# Multivalley Thomas–Fermi screening: margin comments on AlAs

**Comment 1. What the result says.** Let $n$ electrons per volume occupy $g$ equivalent ellipsoidal valleys with masses $m_l, m_t, m_t$. The factor $g$ excludes spin, $e>0$ is the elementary charge, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the isotropic permittivity of the lattice. The electrons are independent particles in the self-consistent potential, the valleys share one chemical potential $\mu$ (measured from the band edge), and fixed charge compensates the mean density. In the degenerate limit $T\to0$, a weak, static, slowly varying potential is screened with

$$\kappa^2=g^{2/3}\,\frac{4}{a_d}\left(\frac{3n}{\pi}\right)^{1/3},\qquad a_d=\frac{4\pi\varepsilon\hbar^2}{m_de^2},\qquad m_d=(m_lm_t^2)^{1/3}.$$

The screening length is $L=1/\kappa$. No direction appears in it, although each valley is anisotropic.

**Comment 2. The valley count and the model.** The points $+X$ and $-X$ on one cube axis differ by a reciprocal lattice vector, so minima at X give $g=3$, not 6. The model of AlAs has parabolic valleys with assumed masses $m_l=$ 1.0 $m_e$ and $m_t=$ 0.2 $m_e$, hence $m_d=$ 0.342 $m_e$. The density is 10¹⁹ cm⁻³. The static dielectric constant is 10.06 (300 K; listed by Ioffe Institute), assumed to hold in the cold crystal too.

## The attempt that fails

**Comment 3. WRONG: a directional mass in the screening length.** The following argument is wrong and is kept for inspection.

> A potential with wave vector $\mathbf q$ pushes electrons along $\hat{\mathbf q}$. Valley $\nu$ answers with the mass $m_\nu(\hat{\mathbf q})$, where $1/m_\nu(\hat{\mathbf q})=\hat{\mathbf q}\cdot M_\nu^{-1}\hat{\mathbf q}$ and $M_\nu$ is its mass tensor. Put this mass into the one-valley formula with density $n/g$ and add the valleys:
>
> $$\kappa_{\rm wrong}^2(\hat{\mathbf q})=g^{2/3}\,\frac{e^2\,\bar m(\hat{\mathbf q})}{\pi\varepsilon\hbar^2}\left(\frac{3n}{\pi}\right)^{1/3},\qquad \bar m=\frac1g\sum_\nu m_\nu(\hat{\mathbf q}).$$
>
> Along [001], $\bar m=(m_l+2m_t)/3$. Along [111], $\bar m=3/(1/m_l+2/m_t)$. The screening lengths are therefore 0.804 nm along [001] and 1.05 nm along [111].

**Comment 4. The symptom.** Let the wavelength grow without limit. In a region much smaller than the wavelength, the potential $\phi$ is constant and shifts the band edge by $-e\phi$. At fixed electrochemical potential the density there rises by $(\partial n/\partial\mu)\,e\phi$. The region holds no record of the direction in which $\phi$ varies far away.

The wrong lengths imply $\partial n/\partial\mu=\varepsilon\kappa_{\rm wrong}^2/e^2$, which is 8.60 × 10²⁰ eV⁻¹ cm⁻³ for [001] and 5.03 × 10²⁰ eV⁻¹ cm⁻³ for [111]. One gas at one density has been given two values of the same thermodynamic derivative.

**Comment 5. The faulty line.** It is "put this mass into the one-valley formula". The mass in that formula counts states, and the count involves all three axes of the ellipsoid. The static response of one valley, per volume $V$ and with both spins, is

$$\chi_\nu(\mathbf q)=\frac2V\sum_{\mathbf k}\frac{f(E_{\mathbf k})-f(E_{\mathbf k+\mathbf q})}{E_{\mathbf k+\mathbf q}-E_{\mathbf k}}.$$

The mass along $\hat{\mathbf q}$ enters through $\delta E=E_{\mathbf k+\mathbf q}-E_{\mathbf k}$. For small $q$ at $T>0$ the numerator is $-f'(E_{\mathbf k})\,\delta E$, so $\delta E$ cancels:

$$\chi_\nu(\mathbf q\to0)=\frac2V\sum_{\mathbf k}\left(-f'(E_{\mathbf k})\right)=\frac{\partial n_\nu}{\partial\mu}.$$

The limit $T\to0$ is taken afterwards.

## The mended derivation

**Comment 6. Poisson's equation.** The induced charge density is $-e^2(\partial n/\partial\mu)\phi$. With an external charge density $\rho_{\rm ext}$,

$$\phi(\mathbf q)=\frac{\rho_{\rm ext}(\mathbf q)}{\varepsilon(q^2+\kappa^2)},\qquad \kappa^2=\frac{e^2}{\varepsilon}\frac{\partial n}{\partial\mu}.$$

**Comment 7. Counting states.** Set $k_i=\sqrt{m_i/m_d}\,\tilde k_i$. The energy becomes $\hbar^2\tilde k^2/2m_d$, and the Jacobian $\sqrt{m_lm_t^2/m_d^3}$ equals 1. Each valley is now a sphere of radius $\tilde k_F=(3\pi^2n/g)^{1/3}$, so

$$n=\frac{g(2m_d\mu)^{3/2}}{3\pi^2\hbar^3},\qquad \frac{\partial n}{\partial\mu}=\frac{3n}{2\mu},\qquad \mu=\frac{\hbar^2}{2m_d}\left(\frac{3\pi^2n}{g}\right)^{2/3}.$$

Inserting $\mu$ and $e^2/\varepsilon=4\pi\hbar^2/(m_da_d)$ into $\kappa^2$ gives the formula of Comment 1. The power $g^{2/3}$ arises because $g$ valleys add their responses while each holds the density $n/g$, whose cube root enters.

For the model, $\mu=$ 23.8 meV and $\partial n/\partial\mu=$ 6.30 × 10²⁰ eV⁻¹ cm⁻³. The single screening length is $L=$ 0.939 nm.

**Comment 8. The size of the error.**

| Direction | Wrong $L$ (nm) | Correct $L$ (nm) | Error in $L$ (%) |
|---|---|---|---|
| [001] | 0.804 | 0.939 | −14.4 |
| [111] | 1.05 | 0.939 | 12.0 |

The signs follow from the means involved: $\bar m$ is the arithmetic mean of $m_l,m_t,m_t$ along [001] and their harmonic mean along [111], while $m_d$ is the geometric mean, which lies between them when $m_l\ne m_t$.

In this model $\kappa>2\tilde k_F$, so a potential with $q\ll\tilde k_F$ also has $q\ll\kappa$. The screened potential is then proportional to $1/\kappa^2$ to leading order. The wrong attempt multiplies it by 0.733 along [001] and by 1.25 along [111].

## Consequences

**Comment 9. Emptying valleys by stress.** Let stress lower $g'$ valleys until they hold all electrons, with $n$, $\varepsilon$ and the masses unchanged. Since $L\propto g^{-1/3}$,

$$\frac{L'}{L}=\left(\frac{g}{g'}\right)^{1/3}.$$

For $g'=1$ the length grows by the factor 1.44, to 1.35 nm. At $T\to0$ this requires a valley splitting above the one-valley Fermi energy, 49.5 meV. The long-wavelength response remains isotropic even with this single ellipsoid, because Comment 5 holds valley by valley. The wrong attempt would here give 0.792 nm along the valley axis and 1.77 nm across it.

**Comment 10. The Debye limit.** For a nondegenerate gas $n=N_c\,e^{\mu/k_BT}$, where $N_c$ contains $g$ and $m_d$. At fixed $n$ both drop out of $\partial n/\partial\mu=n/k_BT$, and

$$L_D=\sqrt{\frac{\varepsilon k_BT}{e^2n}}.$$

With 10¹⁶ cm⁻³ electrons at 300 K, $L_D=$ 37.9 nm. Moving them all into one valley leaves this length unchanged, since $n/N_c$ for one valley is still only 0.00199.

**Comment 11. Where the directional mass belongs.** At $T\to0$ the scaled valley has the Lindhard response $\chi_\nu=(\partial n_\nu/\partial\mu)F(x_\nu)$, with

$$x_\nu^2=\frac{q^2}{4\tilde k_F^2}\,\frac{m_d}{m_\nu(\hat{\mathbf q})},\qquad F(x)=1-\frac{x^2}{3}-\frac{x^4}{15}-\dots\quad(x<1).$$

The mass $m_\nu(\hat{\mathbf q})$ thus enters through the corrections in $q$. For one valley with $m_l\ne m_t$, direction dependence starts at order $q^2$. For three equally filled X valleys,

$$\sum_\nu\frac1{m_\nu(\hat{\mathbf q})}=\frac1{m_l}+\frac2{m_t}$$

in every direction, so the $q^2$ term is isotropic as well. The sum of $1/m_\nu^2(\hat{\mathbf q})$ does depend on direction, and the anisotropy starts at order $q^4$.

The wave number $q$, in units of $\tilde k_F$, is varied in the plot of the static response at $T\to0$, divided by its long-wavelength limit, with the masses fixed at $m_l=$ 1.0 $m_e$ and $m_t=$ 0.2 $m_e$. All curves meet at 1 as $q\to0$, where direction has no effect. With growing $q$ the two curves for one valley soon separate, while those for three equally filled valleys stay close together much longer.

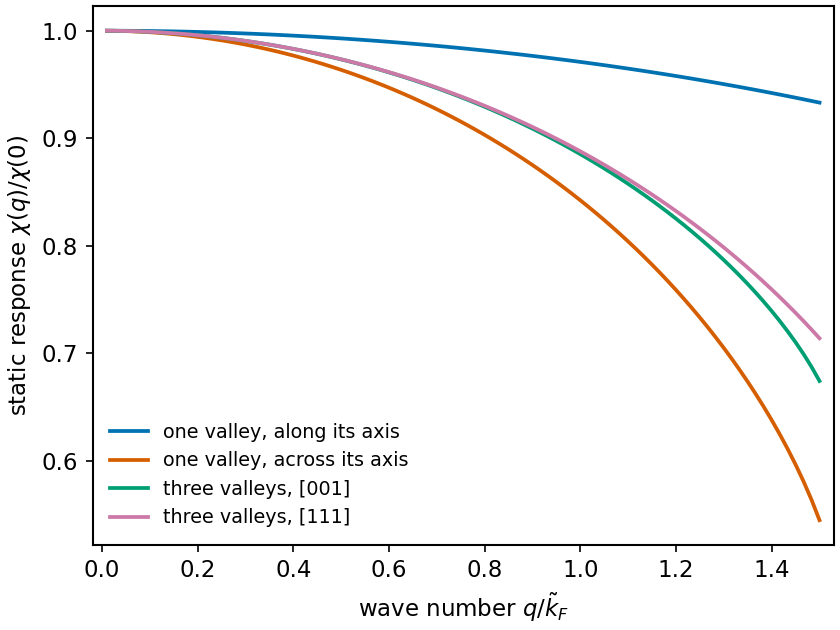

